Dear Marta,

The extra resistance at the deck joint lowers the transconductance of a selected cell by the square of the factor by which it lowers the current. This follows from the formula for a cell in series with the rest of its string, which I derive below in two ways: first from the channel equation and Kirchhoff's laws, then from a minimum of dissipated power.

## The string and the result

The string has $N$ cells in total, spread over two decks. The source line is at the bottom and at potential zero; the bit line is at the top and at potential $V_b>0$. Current $I$ is positive when it flows from bit line to source line. One cell is selected. Its overdrive $V>0$ is the word-line voltage minus the threshold voltage, both referred to the source line. Its linear gain $\beta$, in A/V², is defined so that its channel conductance at vanishing drain bias is $\beta V$.

Each of the other $N-1$ cells is held at a fixed pass voltage and has resistance $r$. The contacts and the select transistors together have resistance $R_c$, and the joint between the decks adds $R_j$. The resistance in series with the selected cell is therefore

$$R_s=(N-1)\,r+R_c+R_j .$$

To first order in $V_b$, at fixed $V$, the claim is

$$I=\frac{\beta V\,V_b}{1+\beta V R_s},\qquad g_m\equiv\frac{dI}{dV}=\frac{\beta V_b}{(1+\beta V R_s)^2}.$$

I write $x=\beta V R_s$ for the ratio of the series resistance to the resistance of the selected cell. Without series resistance the transconductance would be $\beta V_b$, so the string divides it by $(1+x)^2$.

## First derivation: channel equation and Kirchhoff's laws

Let $\varphi$ be the channel potential inside the selected cell. In the gradual-channel description with constant mobility, the mobile charge at a point is proportional to $V-\varphi$. With $L$ the channel length and $s$ the position measured from the source end, the current is

$$I=\beta L\,(V-\varphi)\frac{d\varphi}{ds}.$$

In steady state $I$ is the same at every $s$. Integration over the cell, from potential $\varphi_a$ at its source end to $\varphi_b$ at its drain end, gives

$$I=\beta\int_{\varphi_a}^{\varphi_b}(V-\varphi)\,d\varphi=\beta\left(V-\frac{\varphi_a+\varphi_b}{2}\right)(\varphi_b-\varphi_a).$$

Now split the series resistance into a part $R_a$ between the source line and the cell, and a part $R_b$ between the cell and the bit line, with $R_a+R_b=R_s$. The same current crosses both parts, so

$$\varphi_a=IR_a,\qquad \varphi_b=V_b-IR_b .$$

Insertion yields a closed equation for the current:

$$I=\beta\left(V-\frac{V_b+I(R_a-R_b)}{2}\right)(V_b-IR_s).\tag{1}$$

At $V_b=0$ it has the solution $I=0$. Move the right-hand side to the left and differentiate with respect to $I$ at that point: the result is $1+\beta V R_s$, which is not zero. By the implicit function theorem there is a smooth solution $I(V,V_b)$ near $V_b=0$, and it can be expanded as $I=I_1+I_2+\dots$, where $I_n$ is proportional to $V_b^n$.

**First order.** In the first bracket of (1), the terms with $V_b$ and $I$ multiply a factor that is itself of first order. They drop out at this order, leaving

$$I_1=\beta V\,(V_b-I_1R_s).$$

Collecting $I_1$ gives $I_1(1+\beta V R_s)=\beta V V_b$, which is the stated current. The quotient rule then gives

$$\frac{dI_1}{dV}=\beta V_b\,\frac{(1+\beta V R_s)-\beta V R_s}{(1+\beta V R_s)^2}=\frac{\beta V_b}{(1+\beta V R_s)^2}.$$

The split into $R_a$ and $R_b$ has disappeared. At first order it does not matter whether the joint lies above or below the selected cell.

**Second order.** Equation (1) also gives the leading correction. Its second-order terms are

$$I_2=-\beta V R_s I_2-\frac{\beta}{2}\bigl[V_b+I_1(R_a-R_b)\bigr](V_b-I_1R_s).$$

From the first-order current,

$$V_b-I_1R_s=\frac{V_b}{1+x},\qquad V_b+I_1(R_a-R_b)=V_b\,\frac{1+2\beta V R_a}{1+x},$$

and hence

$$I_2=-\frac{\beta V_b^2\,(1+2\beta V R_a)}{2(1+x)^3}.$$

Let $a=R_a/R_s$ be the share of the series resistance on the source side. Differentiating $I_2$ with respect to $V$ at fixed resistances and dividing by the first-order transconductance gives the relative correction

$$\delta=\frac{V_b}{2V}\,\frac{x\,(3-2a+4ax)}{(1+x)^2}.\tag{2}$$

Since $0\le a\le1$, $\delta$ is positive. To this order a finite bit-line bias lowers the current and raises the transconductance. The position of the cell enters through $a$.

## Second derivation: least dissipated power

This route starts afresh with a network of linear resistors. The selected cell is a conductance $g=\beta V$ with voltage drop $v$. The other elements have resistances $R_k$ and drops $d_k$. The terminals are held at $0$ and $V_b$, so $v+\sum_k d_k=V_b$. I do not impose equal currents in the elements.

Dirichlet's principle for such a network, with positive resistances and fixed terminal potentials, says that the actual internal potentials make the dissipated power

$$gv^2+\sum_k\frac{d_k^2}{R_k}$$

as small as possible.

**Reducing the rest of the string.** Hold $v$ fixed first, so that $\sum_k d_k=V_b-v$. The Cauchy–Schwarz inequality gives

$$(V_b-v)^2=\left(\sum_k\sqrt{R_k}\,\frac{d_k}{\sqrt{R_k}}\right)^2\le\left(\sum_kR_k\right)\left(\sum_k\frac{d_k^2}{R_k}\right),$$

with equality when each $d_k$ is proportional to $R_k$. The least power in the rest of the string is thus $(V_b-v)^2/R_s$, where $R_s=\sum_kR_k=(N-1)r+R_c+R_j$. The joint resistance enters this sum on the same footing as every other element.

**Finding the drop across the selected cell.** It remains to minimise

$$p(v,g)=gv^2+\frac{(V_b-v)^2}{R_s}.$$

Completing the square gives

$$p(v,g)=\frac{gV_b^2}{1+gR_s}+\frac{1+gR_s}{R_s}\left(v-\frac{V_b}{1+gR_s}\right)^2,$$

so the minimum lies at $v_*=V_b/(1+gR_s)$.

**Transconductance before current.** Let $P(g)=p(v_*(g),g)$ be the minimum power. When $g$ changes, $v_*$ changes too, but $\partial p/\partial v=0$ at the minimum. Therefore

$$\frac{dP}{dg}=\left.\frac{\partial p}{\partial g}\right|_{v_*}+\left.\frac{\partial p}{\partial v}\right|_{v_*}\frac{dv_*}{dg}=v_*^2 .$$

Energy conservation equates the power from the bit-line supply to the dissipated power, $IV_b=P$. With $dg/dV=\beta$,

$$\frac{dI}{dV}=\frac{\beta}{V_b}\frac{dP}{dg}=\beta V_b\left(\frac{v_*}{V_b}\right)^2=\frac{\beta V_b}{(1+\beta V R_s)^2}.$$

This explains the square: the transconductance is reduced by the square of the share of the bit-line voltage that falls across the selected cell.

**Current by integration.** At $g=0$ the minimum power is zero and so is the current. Integrating from there,

$$I=V_b\int_0^g\frac{dg'}{(1+g'R_s)^2}=\frac{gV_b}{1+gR_s}=\frac{\beta V V_b}{1+\beta V R_s}.$$

The variable $g'$ labels a family of linear networks. The integral therefore does not require the law $g=\beta V$ to hold for a real cell down to threshold.

## What each route assumes

Both routes share these premises:

- $\beta$, the threshold voltage, $r$, $R_c$ and $R_j$ do not change when the selected word-line voltage changes. If $R_s$ depended on $V$, the derivative of the first-order current would gain the term $-I_1^2R_s'(V)/V_b$.
- The string is in steady state and carries no leakage current into or out of its side wall.
- The elements other than the selected cell are ohmic.

The first route also assumes the gradual-channel equation with constant mobility, and an unsaturated cell, $\varphi_b<V$. For $I\ge0$ we have $\varphi_b\le V_b$, so $V_b<V$ is sufficient. It needs Kirchhoff's current law as an input. In return it keeps the nonlinearity of the selected cell and supplies the correction (2).

The second route assumes that the selected cell is a linear conductance from the start, and it uses Dirichlet's principle and the energy balance. It does not need the charge profile inside the cell: any small-bias conductance with $dg/dV=\beta$ gives the same transconductance in terms of $g$, namely $\beta V_b/(1+gR_s)^2$. It gives no information about terms beyond first order in $V_b$.

## Reading the joint from your curves

Let $I_0$ and $g_{m0}$ belong to a reference string that differs from yours by having $R_j=0$. At equal $V$ and $V_b$, the first-order formulas give

$$\frac{g_m}{g_{m0}}=\left(\frac{I}{I_0}\right)^2,\qquad R_j=V_b\left(\frac1I-\frac1{I_0}\right).$$

The first relation tests whether the joint acts as a constant series resistance, and the second gives its value.

A single string also yields its total series resistance. Dividing the two results gives

$$\frac{I}{\sqrt{g_m}}=V\sqrt{\beta V_b},\qquad R_s=\frac{V_b}{I}\left(1-\frac{Vg_m}{I}\right).$$

Plotted against word-line voltage, the first quantity is a straight line that extrapolates to zero at the threshold voltage, and its slope gives $\beta$. With $V$ known, the second expression gives $R_s$.

## A model string

Take $N=$ 128 cells, with assumed values $r=$ 5000 Ω, $R_c=$ 50000 Ω, $R_j=$ 100000 Ω and $\beta=$ 4 × 10⁻⁵ A/V². Set $V=$ 0.25 V and $V_b=$ 0.01 V. All numbers below are results for this model.

| Quantity | Without joint resistance | With joint resistance |
|---|---:|---:|
| Series resistance (Ω) | 6.85 × 10⁵ | 7.85 × 10⁵ |
| $x$ | 6.85 | 7.85 |
| Current (A) | 1.27 × 10⁻⁸ | 1.13 × 10⁻⁸ |
| Transconductance (A/V) | 6.49 × 10⁻⁹ | 5.11 × 10⁻⁹ |

The joint reduces the current by 11.3 percent and the transconductance by 21.3 percent. Compared with the bare cell, the complete string divides the transconductance by 78.3.

The transconductance falls faster than the current as the joint resistance grows. Both are plotted from the first-order formulas, each relative to its value at $R_j=0$, with $N$, $r$, $R_c$, $\beta$, $V$ and $V_b$ held at the values above. The transconductance is halved at $R_j=$ 3.25 × 10⁵ Ω, the current only at 7.85 × 10⁵ Ω.

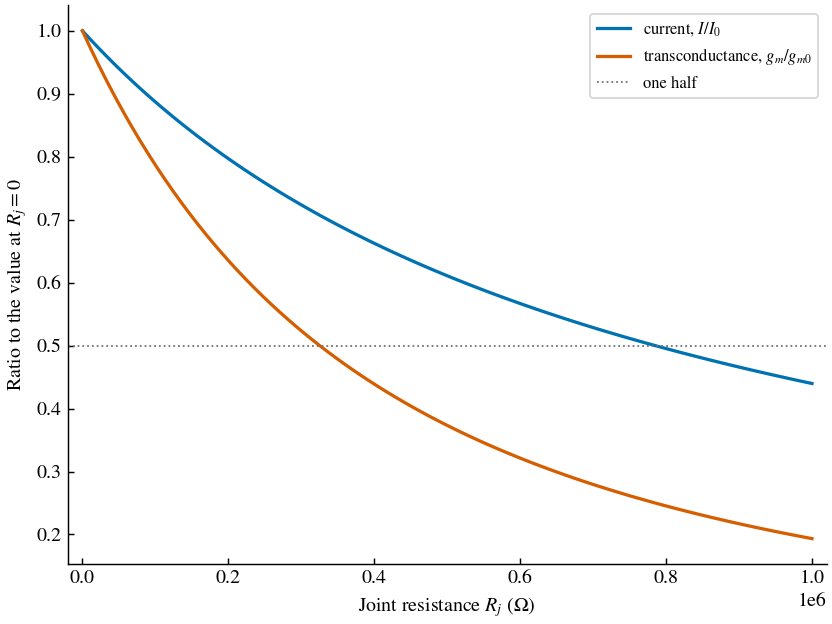

For the finite-bias correction, assume further that $R_c$ is divided equally between the two ends of the string. I solve (1) without expanding it and differentiate the solution. For the cell nearest the bit line, the transconductance exceeds the first-order result by 6.60 percent; for the cell nearest the source line, by 0.796 percent. Equation (2) gives 6.31 and 0.789 percent.

The difference between the two ends comes from the potential rise on the source side of the selected cell, which reduces its effective overdrive. To remove the leading correction from your data, measure $g_m/V_b$ at several small values of $V_b$ and extrapolate linearly to $V_b=0$. By (2) the intercept is $\beta/(1+\beta V R_s)^2$, for either deck.

Yours,
Jonas